\section{Zero-shift theorem for bulk space charge}

A ferroelectric film lies between two electrodes that touch it directly. Its polarisation is uniform, its remaining dielectric response is linear, and it contains a frozen space charge $\rho(x)$. Let $V_c$ be the applied voltage at which the two polarisation states have the same energy. Then
\begin{equation}
V_c=-V_{bi},
\label{eq:theorem}
\end{equation}
where $V_{bi}$ is the built-in voltage of the electrode pair. The profile $\rho(x)$ does not appear, whatever its sign, amount or asymmetry. The derivation below finds the field in the film, then the energy of each state, and then the voltage at which the two energies agree.

\section{Premises and conventions}

\paragraph{Geometry.} The film fills $0<x<d$. The bottom electrode B ends at $x=0$ and the top electrode T begins at $x=d$. All quantities depend on $x$ alone, and charges and energies are counted per unit area. The electrodes are ideal conductors, with no field inside them. The elementary charge is $q>0$.

\paragraph{Polarisation.} The switchable polarisation $P$ points along $x$ and has the same value at every point of the film. It is rigid: its two states are $P=+P_s$ and $P=-P_s$, with $P_s>0$, and the local field does not change its magnitude. Its intrinsic energy density $f(P)$ is even, $f(-P)=f(P)$.

\paragraph{Background.} All other polarisation is linear in the field, with a constant relative permittivity $\varepsilon_b>1$. With $\varepsilon=\varepsilon_0\varepsilon_b$ the displacement is
\begin{equation}
D(x)=\varepsilon E(x)+P .
\label{eq:D}
\end{equation}

\paragraph{Frozen charge.} The density $\rho(x)$ is the same in both polarisation states and at every applied voltage. The charge between the bottom electrode and the point $x$ is
\begin{equation}
Q(x)=\int_0^x\rho(x')\,dx' .
\label{eq:Q}
\end{equation}

\paragraph{Voltage.} The applied voltage $V$ is the terminal voltage of B relative to T, so a positive $V$ favours a field along $+x$. Let $W_B$ and $W_T$ be the work functions, and $\phi_B$ and $\phi_T$ the electrostatic potentials just outside the two metals. The electrochemical potential of the electrons in metal $i$ is $\mu_i=-q\phi_i-W_i$. A voltmeter reads $V=-(\mu_B-\mu_T)/q$, and therefore
\begin{equation}
\phi_B-\phi_T=V+V_{bi},\qquad V_{bi}=\frac{W_T-W_B}{q}.
\label{eq:vbi}
\end{equation}
The interfaces add no further potential step, so $\phi_B$ and $\phi_T$ are also the potentials at the two faces of the film. The work functions do not depend on the polarisation state. With the total voltage $V_t=V+V_{bi}$, the condition on the field is
\begin{equation}
\int_0^d E(x)\,dx=V_t .
\label{eq:loop}
\end{equation}

\section{The field in the film}

Let $\sigma$ be the charge on the bottom electrode. Since there is no field inside the metal, Gauss's law gives $D(0^+)=\sigma$. Inside the film it reads $dD/dx=\rho$. Integration from the bottom face gives $D(x)=\sigma+Q(x)$, and with \eqref{eq:D}
\begin{equation}
E(x)=\frac{\sigma+Q(x)-P}{\varepsilon}.
\label{eq:Esigma}
\end{equation}

The charge $\sigma$ is not free: the voltage fixes it. Define the mean of $Q$ over the thickness,
\begin{equation}
\bar Q=\frac1d\int_0^d Q(x)\,dx=\int_0^d\rho(x)\left(1-\frac xd\right)dx .
\label{eq:Qbar}
\end{equation}
The second form follows by exchanging the order of integration: the charge at $x'$ contributes to $Q(x)$ for all $x>x'$, which is a length $d-x'$. Inserting \eqref{eq:Esigma} into \eqref{eq:loop} gives $(\sigma-P+\bar Q)\,d/\varepsilon=V_t$, so
\begin{equation}
\sigma=P+\frac{\varepsilon V_t}{d}-\bar Q .
\label{eq:sigma}
\end{equation}
Putting this back into \eqref{eq:Esigma} removes the polarisation:
\begin{equation}
E(x)=\frac{V_t}{d}+E_\rho(x),\qquad E_\rho(x)=\frac{Q(x)-\bar Q}{\varepsilon}.
\label{eq:E}
\end{equation}

Two properties of \eqref{eq:E} carry the proof. First, $E(x)$ does not contain $P$. When the polarisation reverses at fixed voltage, the electrode charge changes by $2P_s$ in magnitude and compensates the bound charge at the two faces. Second, the field of the frozen charge has zero mean,
\begin{equation}
\int_0^d E_\rho(x)\,dx=0,
\label{eq:zeromean}
\end{equation}
because $\bar Q$ is the mean of $Q$. The field $E_\rho$ is what remains when $V_t=0$, that is, when the two faces of the film are at the same potential.

\paragraph{Check with a charged sheet.} Place a sheet of charge $S$ at $x_0$, with $0<x_0<d$. Then $Q=0$ below the sheet, $Q=S$ above it, and $\bar Q=S(1-x_0/d)$. The field is
\begin{equation}
E_\rho=\begin{cases}
-\dfrac{S}{\varepsilon}\left(1-\dfrac{x_0}{d}\right), & x<x_0,\\[2ex]
+\dfrac{S}{\varepsilon}\,\dfrac{x_0}{d}, & x>x_0 .
\end{cases}
\label{eq:sheet}
\end{equation}
The lower part contributes $-Sx_0(d-x_0)/(\varepsilon d)$ to the integral of the field, and the upper part contributes the same amount with a positive sign. The sum is zero for every position of the sheet. The jump of the field at the sheet is $S/\varepsilon$, as Gauss's law requires.

\section{The energy at fixed voltage}

\paragraph{Stored energy.} The field in vacuum stores $\varepsilon_0E^2/2$ per volume. The background polarisation $P_b=\varepsilon_0(\varepsilon_b-1)E$ is held by a linear restoring force and stores $P_b^2/[2\varepsilon_0(\varepsilon_b-1)]=\varepsilon_0(\varepsilon_b-1)E^2/2$. Together they give $\varepsilon E^2/2$. The switchable polarisation adds $f(P)$.

\paragraph{Work of the circuit.} To charge the bottom electrode, the source carries the charge $\sigma$ from T to B and does the work $\sigma V$. In the same process $\sigma/q$ electrons per area move from metal B to metal T. Relative to the potential just outside the metal, an electron at the Fermi level has the energy $-W_B$ in B and $-W_T$ in T. The energy of the electrons therefore changes by $-(W_T-W_B)\sigma/q=-\sigma V_{bi}$. Subtracting the work of the source and adding this change gives the energy that decides between states at fixed voltage:
\begin{equation}
G=d\,f(P)+\int_0^d\frac{\varepsilon E^2}{2}\,dx-\sigma V_t .
\label{eq:G}
\end{equation}

\paragraph{Consistency check.} Treat $\sigma$ as a free variable in \eqref{eq:G}, with $E$ from \eqref{eq:Esigma}. Then
\begin{equation}
\frac{\partial G}{\partial\sigma}=\int_0^d E\,dx-V_t,\qquad
\frac{\partial^2G}{\partial\sigma^2}=\frac d\varepsilon>0 .
\label{eq:stationary}
\end{equation}
The minimum of $G$ lies where the voltage condition \eqref{eq:loop} holds. The signs and factors of the field energy and of the circuit term thus fit together.

\paragraph{Evaluation.} Insert \eqref{eq:E} into the field energy. The cross term between $V_t/d$ and $E_\rho$ vanishes by \eqref{eq:zeromean}, which leaves
\begin{equation}
\int_0^d\frac{\varepsilon E^2}{2}\,dx=\frac{\varepsilon V_t^2}{2d}
+\frac{1}{2\varepsilon}\int_0^d\left(Q-\bar Q\right)^2dx .
\label{eq:fieldenergy}
\end{equation}
The circuit term follows from \eqref{eq:sigma}:
\begin{equation}
-\sigma V_t=-PV_t-\frac{\varepsilon V_t^2}{d}+\bar Q V_t .
\label{eq:circuit}
\end{equation}
Their sum, with the intrinsic energy, is
\begin{equation}
G(P)=d\,f(P)-PV_t-\frac{\varepsilon V_t^2}{2d}+\bar QV_t
+\frac{1}{2\varepsilon}\int_0^d\left(Q-\bar Q\right)^2dx .
\label{eq:Gfinal}
\end{equation}

The frozen charge enters through the last two terms. One is its energy in the applied and built-in field, the other its energy in its own field between the electrodes. Neither contains $P$, so both add the same amount to the two polarisation states.

\section{The energetic centre}

Subtract \eqref{eq:Gfinal} for $P=-P_s$ from the same expression for $P=+P_s$. The intrinsic energies cancel because $f$ is even, and the terms without $P$ cancel as well:
\begin{equation}
G(+P_s)-G(-P_s)=-2P_sV_t=-2P_s\,(V+V_{bi}).
\label{eq:difference}
\end{equation}
The difference vanishes at the single voltage $V=-V_{bi}$. This is \eqref{eq:theorem}, and the theorem is proved. Above this voltage the state $+P_s$ is lower in energy, and below it the state $-P_s$ is lower.

\paragraph{Why asymmetry of the charge does not help.} A charge cloud near one electrode produces different fields at the two faces,
\begin{equation}
E_\rho(0)=-\frac{\bar Q}{\varepsilon},\qquad
E_\rho(d)=\frac{Q(d)-\bar Q}{\varepsilon}.
\label{eq:faces}
\end{equation}
It is tempting to read one of these as an internal bias field. But a uniform polarisation couples to the integral of the field over the whole thickness, and \eqref{eq:zeromean} sets that integral to zero. The same result can be seen from the side of the charge. By \eqref{eq:E} the potential at each point of the film is the same in both states, so a frozen charge has no preference between them.

\paragraph{What the charge does change.} Equation \eqref{eq:sigma} contains $-\bar Q$. The frozen charge displaces the electrode charge by this constant amount, at every voltage and in both states. A measurement that integrates current from a starting point records differences of $\sigma$, and in these the constant cancels.

\section{The whole loop of uniform switching}

The result extends from two energies to a complete loop if the rigidity premise is relaxed in one respect: $P$ may change its magnitude, but it keeps a common value at every $x$. Equation \eqref{eq:Gfinal} was derived for any such $P$ and remains valid. A stationary state obeys $\partial G/\partial P=0$, hence
\begin{equation}
V=-V_{bi}+d\,f'(P).
\label{eq:curve}
\end{equation}
The derivative of an even function is odd. Replacing $P$ by $-P$ therefore reverses the sign of $V+V_{bi}$, and the curve is symmetric about the point $P=0$, $V=-V_{bi}$.

Let $f$ be a smooth double well with minima at $\pm P_s$, a maximum at $P=0$ and one pair of inflection points $\pm P_i$, where $0<P_i<P_s$. A state is stable against uniform changes of $P$ while $f''(P)>0$. On lowering the voltage, the positive state loses its stability at $P=+P_i$. On raising it, the negative state does so at $P=-P_i$. The two switching voltages are
\begin{equation}
V_-=-V_{bi}+d\,f'(P_i),\qquad V_+=-V_{bi}-d\,f'(P_i),
\label{eq:coercive}
\end{equation}
with $f'(P_i)<0$, since $f$ falls between $0$ and $P_s$. Their mean is $(V_++V_-)/2=-V_{bi}$. In this model the frozen charge changes neither the centre nor the width of the loop.

\section{Where uniformity enters}

To see which premise protects the loop, replace the uniform polarisation by a fixed profile. The two states are now $+P(x)$ and $-P(x)$, with mean $\bar P=\frac1d\int_0^dP\,dx>0$. All other premises stay, and $f$ is even at every point. Gauss's law and the voltage condition give, for the state $+P(x)$,
\begin{equation}
\sigma=\bar P+\frac{\varepsilon V_t}{d}-\bar Q,\qquad
E=\frac{V_t}{d}+E_\rho-\frac{P(x)-\bar P}{\varepsilon}.
\label{eq:nonuniform}
\end{equation}
The field energy now contains a product of $E_\rho$ and $P$, namely $-\int_0^dE_\rho\,(P-\bar P)\,dx=-\int_0^dE_\rho P\,dx$, where \eqref{eq:zeromean} was used. It changes sign between the two states, as does the circuit term $-\bar PV_t$. All other terms are even in the polarisation and cancel in the difference:
\begin{equation}
G_+-G_-=-2\bar PV_t-2\int_0^dP(x)E_\rho(x)\,dx .
\label{eq:diffnonuniform}
\end{equation}
The energetic centre is therefore
\begin{equation}
V_c=-V_{bi}-\frac1{\bar P}\int_0^dP(x)E_\rho(x)\,dx .
\label{eq:general}
\end{equation}
For uniform $P$ the integral vanishes and \eqref{eq:theorem} returns.

A passive layer shows the difference. Let $P=P_s$ for $0<x<d-t$ and $P=0$ in the last length $t$ below the top electrode, with the same background permittivity in both parts. The switchable part then no longer touches the top electrode directly. Here $\bar P=P_s(d-t)/d$, and the integral of $E_\rho$ over the switchable part is minus its integral over the passive part. Equation \eqref{eq:general} becomes
\begin{equation}
V_c=-V_{bi}+\frac{d}{d-t}\int_{d-t}^{d}E_\rho(x)\,dx .
\label{eq:layer}
\end{equation}
Now the charge can shift the centre. The shift tends to zero with $t$ for a bounded $E_\rho$.

\section{Numerical illustration: BaTiO$_3$ between SrRuO$_3$ and Pt}

The bottom electrode is SrRuO$_3$ and the top electrode is Pt. The film has 50 unit cells along its thickness, with the tetragonal $c$ axis along $x$. The inputs are as follows.
\begin{itemize}
\item Compiled lattice constants of BaTiO$_3$ (300 K, Wikipedia): $a=$ 3.994 \AA{} and $c=$ 4.034 \AA. The thickness is $d=$ 20.2 nm.
\item Compiled mean high-frequency dielectric constant of BaTiO$_3$ (He 2017): 5.75. The model takes it as $\varepsilon_b$.
\item Compiled work function of Pt(111) (Tran 2019): $W_T=$ 5.91 eV. The model gives the Pt electrode this value.
\item Assumed work function of the SrRuO$_3$ electrode: $W_B=$ 5.2 eV.
\item Assumed polarisation: $P_s=$ 0.25 C/m$^2$.
\item Assumed frozen charge: singly positive centres of density $n_0e^{-(d-x)/\lambda}$, crowded towards Pt, with $n_0=$ 10¹⁹ cm$^{-3}$ and $\lambda=$ 3 nm.
\end{itemize}
The results are those of this model, since they rest on assumed parameters.

\paragraph{Field of the charge.} Integration of the profile gives
\begin{equation}
Q(x)=qn_0\lambda\left(e^{-(d-x)/\lambda}-e^{-d/\lambda}\right),\quad
\bar Q=qn_0\lambda\left[\frac\lambda d\left(1-e^{-d/\lambda}\right)-e^{-d/\lambda}\right].
\label{eq:example}
\end{equation}
From \eqref{eq:faces} the charge produces a field of −13.9 MV/m at the SrRuO$_3$ face and 80.4 MV/m at the Pt face. For comparison, the mean built-in field $V_{bi}/d$ is 35.2 MV/m, which is smaller than the field of the charge at the Pt face.

\paragraph{Centre of the loop.} Equation \eqref{eq:vbi} gives $V_{bi}=$ 0.710 V, and the theorem gives
\begin{equation}
V_c=-V_{bi}=\text{-0.710 V}.
\label{eq:number}
\end{equation}
The voltage is that of SrRuO$_3$ relative to Pt. Without the frozen charge the value is the same. At $V=0$ the state polarised towards Pt is lower in energy by $2P_sV_{bi}a^2=$ 0.353 eV for each column of cells with cross-section $a^2$.

\paragraph{The same charge with one passive cell.} Let the last unit cell below Pt carry no switchable polarisation, so that $t=c$, and keep everything else. The second term of \eqref{eq:layer} is then 30.6 mV, and the centre moves to −0.679 V. With the polarisation uniform up to both electrodes, this contribution of the charge is zero.

All curves start at the same centre $V_c=-V_{bi}$ for $t=0$ and separate as the passive layer below Pt grows, with a larger shift for a denser frozen charge. They show \eqref{eq:layer} against $t$ for four values of $n_0$, with the film thickness $d=$ 20.2 nm, the decay length $\lambda=$ 3 nm, the background permittivity and the work functions held fixed. The vertical line marks the passive layer of one unit cell.

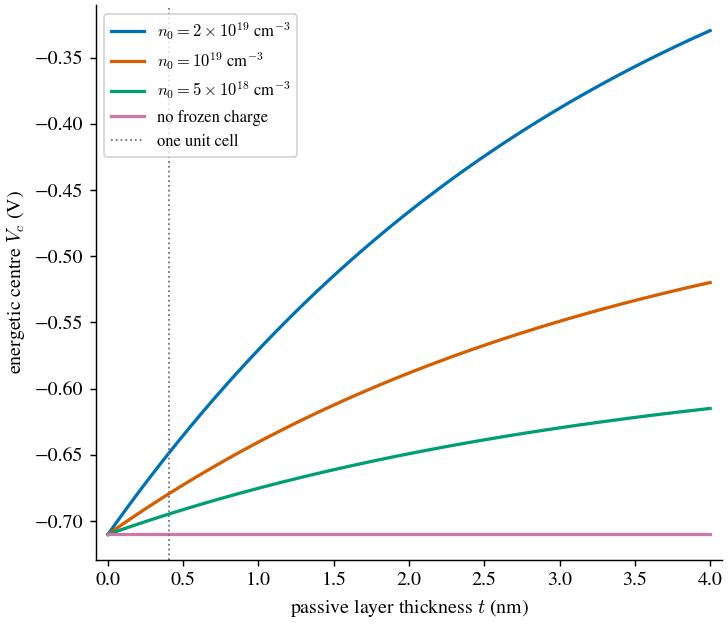

